\section*{Two-state flicker and the error of rate rescaling}

Kinetic Monte Carlo spends one step on each jump. A defect that jumps between two states many times before leaving them therefore spends most of its steps on flicker. Such a pair of states is a superbasin, and rate rescaling accelerates it by dividing both internal rates by a factor $\alpha\ge 1$.

We take a continuous-time Markov chain with constant positive rates: $k_{12}$ from state 1 to state 2, $k_{21}$ back, and $e_1$, $e_2$ for escape from each state. A visit starts in state 1 and ends at the first escape. Rescaling leaves the escape rates unchanged, and $\alpha$ is fixed during the visit.

\subsection*{Exit time, exit channel and step count}

Let $t_1$ and $t_2$ be the mean total times spent in the two states. Each entry is followed by one departure, and the start counts as an entry into state 1:
\begin{equation}
(k_{12}+e_1)t_1=1+k_{21}t_2,\qquad (k_{21}+e_2)t_2=k_{12}t_1 .
\end{equation}
With $D=k_{12}e_2+k_{21}e_1+e_1e_2$, the solution is $t_1=(k_{21}+e_2)/D$ and $t_2=k_{12}/D$. The mean exit time is $\tau=t_1+t_2$, the probability of leaving from state 2 is $P=e_2t_2$, and the mean number of steps, including the escape, is $N=1+k_{12}t_1+k_{21}t_2$. Hence
\begin{equation}\label{eq:raw}
\tau=\frac{k_{12}+k_{21}+e_2}{D},\qquad
P=\frac{k_{12}e_2}{D},\qquad
N=1+\frac{k_{12}(2k_{21}+e_2)}{D}.
\end{equation}

\subsection*{Dimensional analysis}

Four rates of the same dimension give one time scale and three pure numbers. Put $K=k_{12}+k_{21}$. The equilibrium populations of the closed pair are $\pi_1=k_{21}/K$ and $\pi_2=k_{12}/K$, and the averaged escape rate is $\bar e=\pi_1e_1+\pi_2e_2$. We choose the time scale $1/\bar e$ and the numbers
\begin{equation}
\pi_2,\qquad \rho=\frac{e_2}{e_1},\qquad \varepsilon=\frac{\bar e}{K}.
\end{equation}
Rescaling preserves $\bar e$, $\pi_2$ and $\rho$, and replaces $\varepsilon$ by $x=\alpha\varepsilon$. With $r_i=e_i/\bar e$, define three coefficients that do not depend on $\alpha$:
\begin{equation}
q=\pi_2r_2=1-\pi_1r_1,\qquad b=r_1r_2,\qquad c=r_2(1-r_1)=q(r_2-r_1).
\end{equation}
Inserting the rescaled rates $\pi_2\bar e/x$ and $\pi_1\bar e/x$ in Eq.~\eqref{eq:raw} gives
\begin{equation}\label{eq:scaled}
\bar e\tau=1+\frac{cx}{1+bx},\qquad
P=\frac{q}{1+bx},\qquad
N=1+\frac{\pi_2(2\pi_1+r_2x)}{x(1+bx)}.
\end{equation}

\subsection*{Fast and slow flicker}

Fast flicker means $x\ll\pi_1\pi_2$. Since $\pi_1\pi_2b=q(1-q)$ and $\pi_1\pi_2r_2=\pi_1q$ are below one, this implies $bx\ll1$ and $r_2x\ll1$. Expanding Eq.~\eqref{eq:scaled},
\begin{equation}\label{eq:small}
\bar e\tau\simeq1+cx,\qquad
P\simeq q(1-bx),\qquad
N\simeq\frac{2\pi_1\pi_2}{x}+n_0,
\end{equation}
where $n_0=1-q+2q^2$. The exit time tends to $1/(\pi_1e_1+\pi_2e_2)$, and $q$ is the share of escapes from state 2 in that limit.

For slow flicker, $x\to\infty$, expansion in $1/x$ gives
\begin{equation}
\bar e\tau\simeq\frac1{r_1}-\frac{c}{b^2x},\qquad
P\simeq\frac{\pi_2}{r_1x},\qquad
N\simeq1+\frac{\pi_2}{r_1x}.
\end{equation}
In this limit the defect leaves from its starting state in one step, after a mean time $1/e_1$.

There are two crossovers. The leading term of $N$ in Eq.~\eqref{eq:small} falls to one step at $\alpha_N$, while $\tau$ and $P$ are halfway between their limits at $\alpha_c$, where $bx=1$:
\begin{equation}
\alpha_N=\frac{2\pi_1\pi_2}{\varepsilon},\qquad
\alpha_c=\frac1{b\varepsilon},\qquad
\frac{\alpha_N}{\alpha_c}=2q(1-q)\le\frac12 .
\end{equation}
The step count thus reaches its crossover first.

\subsection*{Error and saving}

Define $\delta_\tau=\tau(\alpha\varepsilon)/\tau(\varepsilon)-1$, and $\delta_P$ likewise. From Eq.~\eqref{eq:scaled},
\begin{equation}\label{eq:err}
\delta_\tau=\frac{c(\alpha-1)\varepsilon}{(1+r_2\varepsilon)(1+b\alpha\varepsilon)},\qquad
\delta_P=-\frac{b(\alpha-1)\varepsilon}{1+b\alpha\varepsilon}.
\end{equation}
Rescaling lengthens the visit if $e_2>e_1$ and shortens it if $e_2<e_1$. Because $q<1$ and the smaller $r_i$ is at most one, neither $|c|$ nor $b$ exceeds the larger $r_i$. For every $\alpha\ge1$, therefore,
\begin{equation}\label{eq:bound}
|\delta_\tau|,\ |\delta_P|\ \le\ (\alpha-1)\,\frac{\max(e_1,e_2)}{K}.
\end{equation}

The saving in steps is $S=N(\varepsilon)/N(\alpha\varepsilon)$. For fast flicker,
\begin{equation}
S\simeq\alpha\left[1-\frac{n_0(\alpha-1)\varepsilon}{2\pi_1\pi_2}\right],
\end{equation}
whereas $S$ saturates at $N(\varepsilon)$ as $\alpha\to\infty$. In the window $1\ll\alpha\ll\alpha_N$ the step count falls as $1/\alpha$ and the errors grow as $\alpha$, so their products are constant:
\begin{equation}\label{eq:trade}
N\delta_\tau\simeq2q(q-\pi_2),\qquad N\delta_P\simeq-2q(1-q).
\end{equation}
To leading order, keeping $N$ steps per visit limits $|\delta_\tau|$ to $2/N$ and $|\delta_P|$ to $1/(2N)$.

As $\alpha$ grows, $|\delta_\tau|$ rises monotonically towards $|c|/[b(1+r_2\varepsilon)]$. For a tolerance $\eta$ below this ceiling, solving $|\delta_\tau|=\eta$ gives the largest admissible factor:
\begin{equation}\label{eq:tol}
\alpha_\eta=\frac{|c|\varepsilon+\eta(1+r_2\varepsilon)}
{\varepsilon\,[\,|c|-\eta b(1+r_2\varepsilon)\,]}.
\end{equation}

\subsection*{Limits of the two asymmetries}

In terms of $\rho$ and the populations,
\begin{equation}
b=\frac{\rho}{(\pi_1+\pi_2\rho)^2},\qquad c=\pi_2(\rho-1)\,b .
\end{equation}
The ratio of equilibrium escape fluxes, $z=\pi_2\rho/\pi_1$, separates two regimes:
\begin{equation}
b\simeq\frac{\rho}{\pi_1^2}(1-2z)\quad(z\ll1),\qquad
b\simeq\frac{1}{\pi_2^2\rho}\left(1-\frac2z\right)\quad(z\gg1).
\end{equation}
At the crossover $z=1$, $b$ has its maximum over $\rho$, equal to $1/(4\pi_1\pi_2)$. At fixed $x$ the limiting cases are these:
\begin{itemize}
\item For $\rho\to0$, $c\simeq-\pi_2\rho/\pi_1^2$, and both errors vanish.
\item For $\rho\to\infty$, $b\to0$ and $c\to1/\pi_2$. Then $\tau\to1/\bar e+\alpha/k_{12}$, and the time error grows linearly without a ceiling.
\item For $\pi_2\to0$, $b\to\rho$ and $c\simeq\pi_2\rho(\rho-1)$, so the time error vanishes.
\item For $\pi_1\to0$, $b\to1/\rho$ and $c\to1-1/\rho$, so a start in the rare state leaves a time error unless $\rho=1$.
\item For $\rho=1$, $c=0$ but $b=1$. The exit time is unaffected while the exit channel is biased, so a correct $\tau$ does not validate a choice of $\alpha$.
\end{itemize}

\subsection*{A model divacancy in an aluminium line}

The model keeps two inequivalent orientations of a divacancy as states 1 and 2, and counts every other move as escape. Each rate has the form $\nu e^{-\beta E}$, with $\beta=1/(k_BT)$. We assume a common prefactor $\nu=k_B\Theta_D/h$. The compiled Debye temperature of Al, $\Theta_D=428$~K (listed by Wikipedia), gives $\nu=8.92 \times 10^{12}$~s$^{-1}$.

The assumed barriers are $E_{12}=0.50$~eV and $E_{21}=0.48$~eV for reorientation, and $E_1=0.75$~eV and $E_2=0.70$~eV for escape. All results below belong to this model.

At $T=400$~K, $K=1.25 \times 10^{7}$~s$^{-1}$ and $\bar e=6880$~s$^{-1}$. The pure numbers are $\pi_2=0.359$, $\rho=4.27$ and $\varepsilon=5.52 \times 10^{-4}$, so $q=0.705$, $b=0.904$ and $c=1.06$. An unscaled visit lasts on average $1.45 \times 10^{-4}$~s and takes $835$ steps. The crossovers are $\alpha_N=834$ and $\alpha_c=2000$. Equations~\eqref{eq:scaled} and \eqref{eq:err} give:

\begin{center}
\begin{tabular}{ccccc}
$\alpha$ & $N$ & $S$ & $\delta_\tau$ (\%) & $\delta_P$ (\%)\\ \hline
$10$ & $84.7$ & $9.86$ & $0.523$ & $-0.447$\\
$100$ & $9.61$ & $86.9$ & $5.51$ & $-4.71$\\
$1000$ & $2.03$ & $412$ & $38.9$ & $-33.3$\\
$10000$ & $1.13$ & $738$ & $97.5$ & $-83.3$
\end{tabular}
\end{center}

The last row lies beyond both crossovers: the saving is less than a tenth of $\alpha$, and the time error approaches its ceiling of $117$\%.

For a tolerance $\eta=0.01$, Eq.~\eqref{eq:tol} allows $\alpha_\eta=18.3$, at which the bound \eqref{eq:bound} is $0.0187$. The product $N\delta_\tau$ is then $0.469$, against $0.488$ from the leading-order Eq.~\eqref{eq:trade}.

The plot below shows the step count $N$, the errors $\delta_\tau$ and $|\delta_P|$, and the bound \eqref{eq:bound} against $\alpha$ for the model divacancy at $T=400$~K. Well below $\alpha_N$, the step count falls as $1/\alpha$ while both errors grow in proportion to $\alpha-1$, parallel to the bound and below it. Beyond the crossovers $\alpha_N$ and $\alpha_c$, $N$ levels off at one step and the errors saturate, whereas the bound keeps rising.

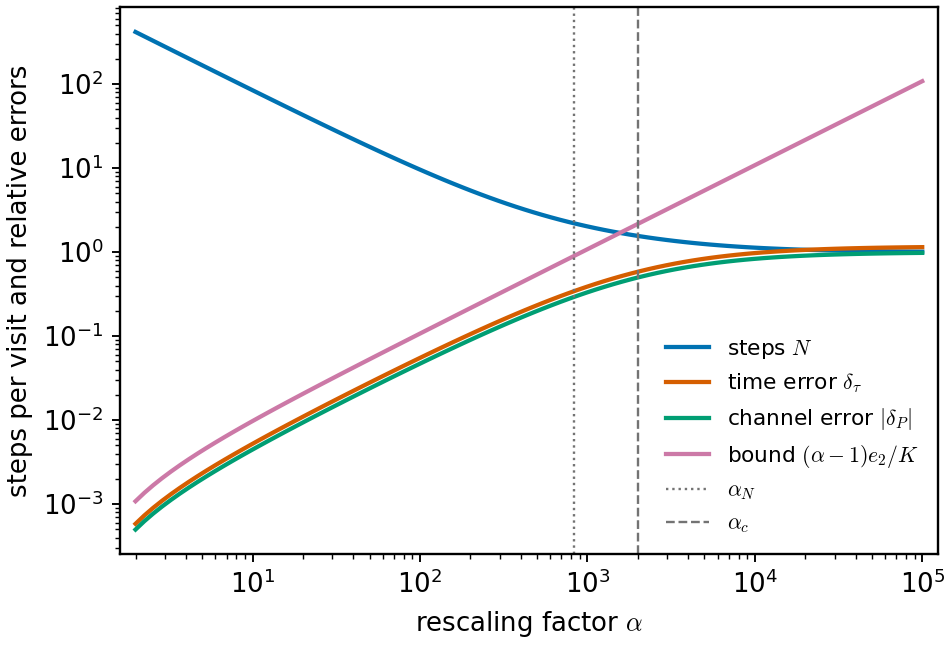

\subsection*{Temperature scaling}

Put $w=E_{12}-E_{21}$, $g=E_1-E_2-w$ and $\Delta=E_2+E_{12}-2E_{21}$. All three are positive here, with $\Delta=0.24$~eV the largest. Substitution in $\varepsilon=(k_{21}e_1+k_{12}e_2)/K^2$ gives
\begin{equation}
\varepsilon=e^{-\beta\Delta}\,\frac{1+e^{-\beta g}}{(1+e^{-\beta w})^2}.
\end{equation}
For $\beta\Delta\ll1$, $\varepsilon\simeq\frac12[1-\beta(\Delta+g/2-w)]$, so the time scales are not separated. Separation sets in as $k_BT$ falls below $\Delta$. When $\beta g\gg1$ and $\beta w\gg1$,
\begin{equation}
\varepsilon\simeq e^{-\beta\Delta}\left(1+e^{-\beta g}-2e^{-\beta w}\right).
\end{equation}
In this cold limit $b/c\to0$ and $c\varepsilon=q(e_2-e_1)/K\simeq e_2/k_{21}$, so the admissible factor grows as $\alpha_\eta\simeq\eta\,e^{\beta(E_2-E_{21})}$. At intermediate temperatures the full Eqs.~\eqref{eq:scaled} and \eqref{eq:tol} give, for the same tolerance:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $\varepsilon$ & $N(\varepsilon)$ & $\alpha_\eta$ & $N(\alpha_\eta\varepsilon)$\\ \hline
$300$ & $5.72 \times 10^{-5}$ & $7560$ & $113$ & $68.3$\\
$400$ & $5.52 \times 10^{-4}$ & $835$ & $18.3$ & $46.9$\\
$600$ & $0.00533$ & $91.5$ & $4.06$ & $23.4$
\end{tabular}
\end{center}

Across this range the unscaled step count changes by a factor of $83$, and the rescaled count by a factor of $2.9$. A value of $\alpha$ that just meets the tolerance at $300$~K gives a time error of $24$\% at $600$~K, so the factor must be chosen again when the temperature rises.